# Matching a low-resistance plasma load with an L-network

I use phasors with time dependence $e^{j\omega t}$, $\omega=2\pi f$, and peak amplitudes. A coil then has reactance $+\omega L$, a capacitor has susceptance $+\omega C$, and the mean power into a pair of terminals is $\tfrac12\mathrm{Re}(VI^*)$.

My generator is an ideal voltage source $V_g$ behind a real resistance $R_0$. I treat the plasma, together with the wafer and its electrode, as a linear impedance $Z=R+jX$ with $R>0$, referred to the output terminals of the matching network and taken at the operating point. The circuit is in a steady state at a single frequency.

The network consists of two lumped elements, which I take as lossless until Problem 6. A reactance $X_m$ lies in series with the load. A susceptance $B$ lies across the generator terminals, in parallel with that whole series branch. The total series reactance, load plus match, is

$$X_t=X+X_m .$$

## Problem 1. What must the generator see?

Find the input impedance that draws the most power from the generator. Decide whether a series element alone can produce it.

**Solution.** An input impedance $Z_{in}=R_{in}+jX_{in}$ draws the current $V_g/(R_0+Z_{in})$, so it receives

$$P=\frac{|V_g|^2R_{in}}{2\,|Z_{in}+R_0|^2}.$$

I use the identity $|Z_{in}+R_0|^2-|Z_{in}-R_0|^2=4R_0R_{in}$ to rewrite this as

$$P=P_{av}\left(1-|\Gamma|^2\right),\qquad P_{av}=\frac{|V_g|^2}{8R_0},\qquad \Gamma=\frac{Z_{in}-R_0}{Z_{in}+R_0}. \tag{1}$$

I call $P_{av}$ the available power and $|\Gamma|^2$ the reflected fraction. The power reaches $P_{av}$ when $\Gamma=0$, that is, when $Z_{in}=R_0$. This is my definition of a match, and it amounts to two real conditions.

With a series element alone, $Z_{in}=R+jX_t$ and

$$|\Gamma|^2=1-\frac{4RR_0}{(R+R_0)^2+X_t^2}.$$

This is smallest at $X_t=0$, where

$$|\Gamma|^2_{min}=\left(\frac{R_0-R}{R_0+R}\right)^2. \tag{2}$$

For $R\ne R_0$, cancelling the load reactance therefore leaves a reflection, and I need the second element.

## Problem 2. Which series reactance is needed?

Find the values of $X_t$ for which the network's input conductance is $1/R_0$.

**Solution.** Parallel admittances add, so

$$Y_{in}=jB+\frac{1}{R+jX_t}=\frac{R}{R^2+X_t^2}+j\left(B-\frac{X_t}{R^2+X_t^2}\right). \tag{3}$$

The real part does not contain $B$, so the series branch has to set the conductance by itself. Equating the real part to $1/R_0$ gives

$$R^2+X_t^2=RR_0, \tag{4}$$

with the roots

$$X_t=\pm\sqrt{R(R_0-R)}.$$

For $R<R_0$ there are two real roots. They merge at $X_t=0$ when $R=R_0$, and for $R>R_0$ this arrangement has no solution. From here on I take $R<R_0$.

Completing the square turns (4) into $(R-R_0/2)^2+X_t^2=(R_0/2)^2$. In the plane of resistance and reactance, the series branch must thus lie on a circle that cuts the resistance axis at $0$ and $R_0$.

## Problem 3. Which root goes with a shunt capacitor?

Find $B$, fix the sign of $X_t$, and convert both to component values.

**Solution.** The imaginary part of (3) must vanish. With (4) in the denominator,

$$B=\frac{X_t}{R^2+X_t^2}=\frac{X_t}{RR_0}.$$

So $B$ has the sign of $X_t$. A capacitor has $B>0$ and requires the positive root, which makes the series branch net inductive. The negative root would require a shunt coil. For the capacitor I obtain the matching condition

$$\boxed{X_t=+\sqrt{R(R_0-R)},\qquad B=\frac{1}{R_0}\sqrt{\frac{R_0}{R}-1}} \tag{5}$$

With the abbreviation $q=\sqrt{R_0/R-1}$, this reads $X_t=qR$ and $B=q/R_0$, with $R_0=R(1+q^2)$. Substituting back confirms the match:

$$Y_{in}=\frac{jq}{R_0}+\frac{1}{R(1+jq)}=\frac{jq+(1-jq)}{R_0}=\frac{1}{R_0}.$$

The element I have to install in series is $X_m=X_t-X$. For a capacitive load, $X<0$, it is positive and hence a coil. The component values are

$$L=\frac{\sqrt{R(R_0-R)}-X}{\omega},\qquad C=\frac{q}{\omega R_0}. \tag{6}$$

The capacitance does not depend on $X$. I can therefore correct a change of load reactance with the series element alone, whereas a change of $R$ requires a new $C$.

## Problem 4. What currents and voltages does the match carry?

Find the amplitudes in the matched network when it delivers a power $P$.

**Solution.** The input looks like a resistor $R_0$, so

$$|V_{in}|=\sqrt{2PR_0},\qquad |I_{in}|=\sqrt{2P/R_0}.$$

The voltage $V_{in}=R_0I_{in}$ stands across both branches. The capacitor current and the series current are then

$$I_C=jBV_{in}=jq\,I_{in},\qquad I_s=\frac{V_{in}}{R(1+jq)}=(1-jq)\,I_{in}.$$

Their sum is $I_{in}$, as Kirchhoff's current law demands. Since $1+q^2=R_0/R$, the series current and the voltages across the load and the coil have the amplitudes

$$|I_s|=\sqrt{\frac{2P}{R}},\qquad |V_Z|=|Z|\,|I_s|,\qquad |V_L|=\omega L\,|I_s|. \tag{7}$$

The load absorbs $\tfrac12R|I_s|^2=P$, which is the whole input power. The network raises the current by the factor $\sqrt{R_0/R}$, and the ratio of load voltage to input voltage is $|Z|/\sqrt{RR_0}$.

## Problem 5. How far may the load drift?

Keep the frequency and both elements fixed at the matched setting, and let the load change by $\delta Z=\delta R+j\,\delta X$, with $R+\delta R>0$. Find the reflected fraction.

**Solution.** I apply Thévenin's theorem to the linear circuit seen from the load. The generator resistance in parallel with the capacitor has the impedance

$$\frac{R_0}{1+jq}=R(1-jq)=R-jX_t .$$

Adding $jX_m$ gives the source impedance $R-jX$, the complex conjugate of the original load. The open-circuit voltage is $V_g/(1+jq)$, whose squared magnitude is $|V_g|^2R/R_0=8RP_{av}$.

With the changed load, the loop impedance is $2R+\delta Z$, and the load receives

$$P=P_{av}\,\frac{4R(R+\delta R)}{|2R+\delta Z|^2}.$$

The network is lossless, so this is also the power in (1). Comparing the two expressions gives

$$|\Gamma|^2=\frac{\delta R^2+\delta X^2}{(2R+\delta R)^2+\delta X^2}. \tag{8}$$

For a purely reactive drift, the reflected fraction stays at or below a chosen limit $\rho<1$ as long as

$$|\delta X|\le 2R\sqrt{\frac{\rho}{1-\rho}}. \tag{9}$$

The window is proportional to $R$ and independent of $X$. Expressed as a fraction of the load reactance, it shrinks in proportion to $R/|X|$.

## Problem 6. What changes if the coil has loss?

Give the coil a series resistance $r=\omega L/Q_L$, with a fixed quality factor $Q_L$. Take $X<0$ and $R+|X|/Q_L<R_0$. Find the new match and the share of the power that reaches the load.

**Solution.** The series branch now has the resistance $R'=R+r$ and the reactance $X_t'=X+Q_Lr$. Problems 2 and 3 apply to these quantities, but both depend on the coil I am trying to find. Condition (4) becomes

$$(R+r)^2+(X+Q_Lr)^2=(R+r)R_0 .$$

Collecting powers of $r$ gives $(1+Q_L^2)\,r^2-p\,r+s=0$, where

$$p=R_0-2R-2Q_LX,\qquad s=X^2-R(R_0-R).$$

To choose the root, I follow the point $(R',X_t')$ as $r$ grows. It moves along a rising straight line and crosses the resistance axis at $R'=R+|X|/Q_L$. By my premise this crossing is inside the circle of Problem 2, so the line meets the circle once below the axis and once above it. The shunt capacitor needs the upper intersection, which is the larger root:

$$r=\frac{p+\sqrt{p^2-4(1+Q_L^2)\,s}}{2(1+Q_L^2)}. \tag{10}$$

The same current flows through $r$ and $R$, so the power divides in the ratio of these resistances. The new components and the efficiency are

$$L'=\frac{Q_Lr}{\omega},\qquad C'=\frac{1}{\omega R_0}\sqrt{\frac{R_0}{R+r}-1},\qquad \eta=\frac{R}{R+r}. \tag{11}$$

## Problem 7. The wafer bias of an HBr silicon etcher

The bias supply of an HBr silicon etcher runs at 400 kHz into a load of 20 − j150 Ω. For my model of the supply I assume a generator resistance of 50 Ω and an available power of 500 W. Design the match and find its currents and voltages. Find the reactive drift that keeps the reflected fraction within 1 %. Then repeat the design with an assumed coil quality factor of 100.

**Solution.** With the load connected directly, (1) gives a reflected fraction of 85.4 %, and the load receives 73.0 W. A series coil that cancels the load reactance lowers the reflected fraction to 18.4 %, by (2).

Since $R<R_0$, I can remove the remainder with (5). Here $q$ = 1.22, so the total series reactance is +24.5 Ω and the shunt susceptance is 0.0245 S. The coil has to cancel the load's 150 Ω and supply $X_t$ in addition, which makes $X_m$ = 174.5 Ω. From (6), the lossless match is

**a series coil of 69.4 µH and a generator-side shunt capacitor of 9.75 nF.**

Problem 4 gives the peak amplitudes at the full available power:

| Place | Current (A) | Voltage (V) |
|---|---|---|
| Network input | 4.47 | 224 |
| Shunt capacitor | 5.48 | 224 |
| Series coil | 7.07 | 1234 |
| Plasma load | 7.07 | 1070 |

The load voltage is 4.79 times the input voltage. The coil voltage is larger still, because the coil carries the same current and $X_m>|Z|$.

By (9), the reflected fraction stays within 1 % for a reactive drift of up to ±4.02 Ω, which is 2.68 % of the magnitude of the load reactance.

The dip in reflection around the match narrows in proportion to the load resistance. The curves show (8) against $\delta X$ at $\delta R=0$ for the etcher's $R$ = 20 Ω and for half and twice that value, each load matched to $R_0$ = 50 Ω at $\delta X=0$ with the elements then held fixed. The etcher's curve crosses the 1 % limit at the marked drifts of ±4.02 Ω, whereas half the resistance leaves a window of only ±2.01 Ω.

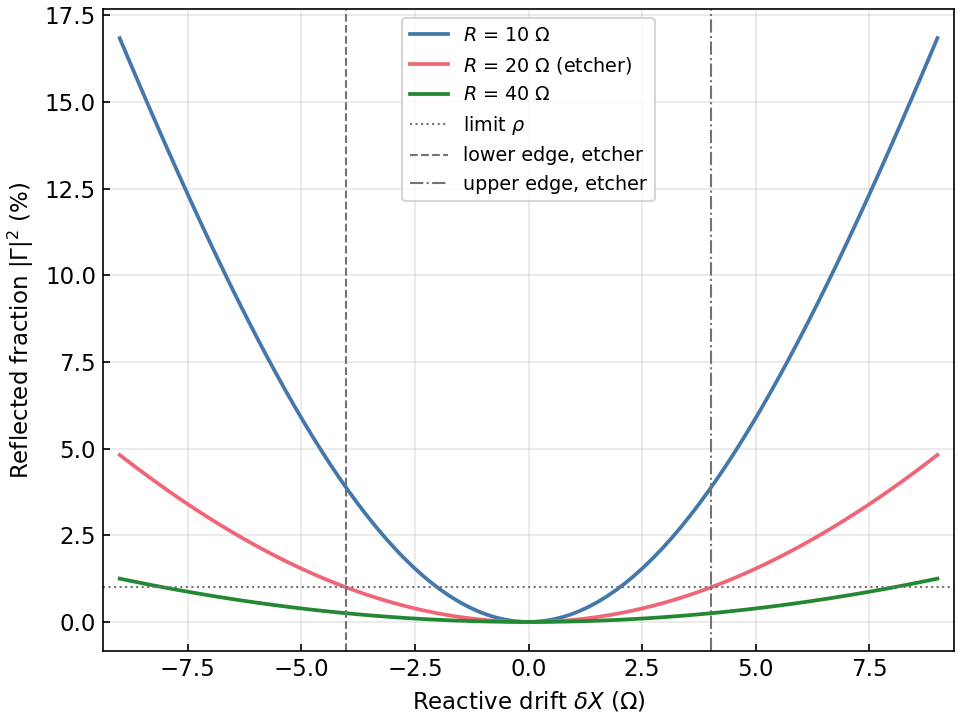

For the lossy coil, $R+|X|/Q_L$ = 21.5 Ω lies below $R_0$, so the premise of Problem 6 holds. Equation (10) gives a coil resistance of 1.75 Ω, and (11) gives the retuned values $L'$ = 69.5 µH and $C'$ = 9.07 nF. The generator again sees $R_0$ and no reflection, and the efficiency of this model network is 92.0 %. Of the 500 W that enter it, 40 W heat the coil and 460 W reach the plasma load.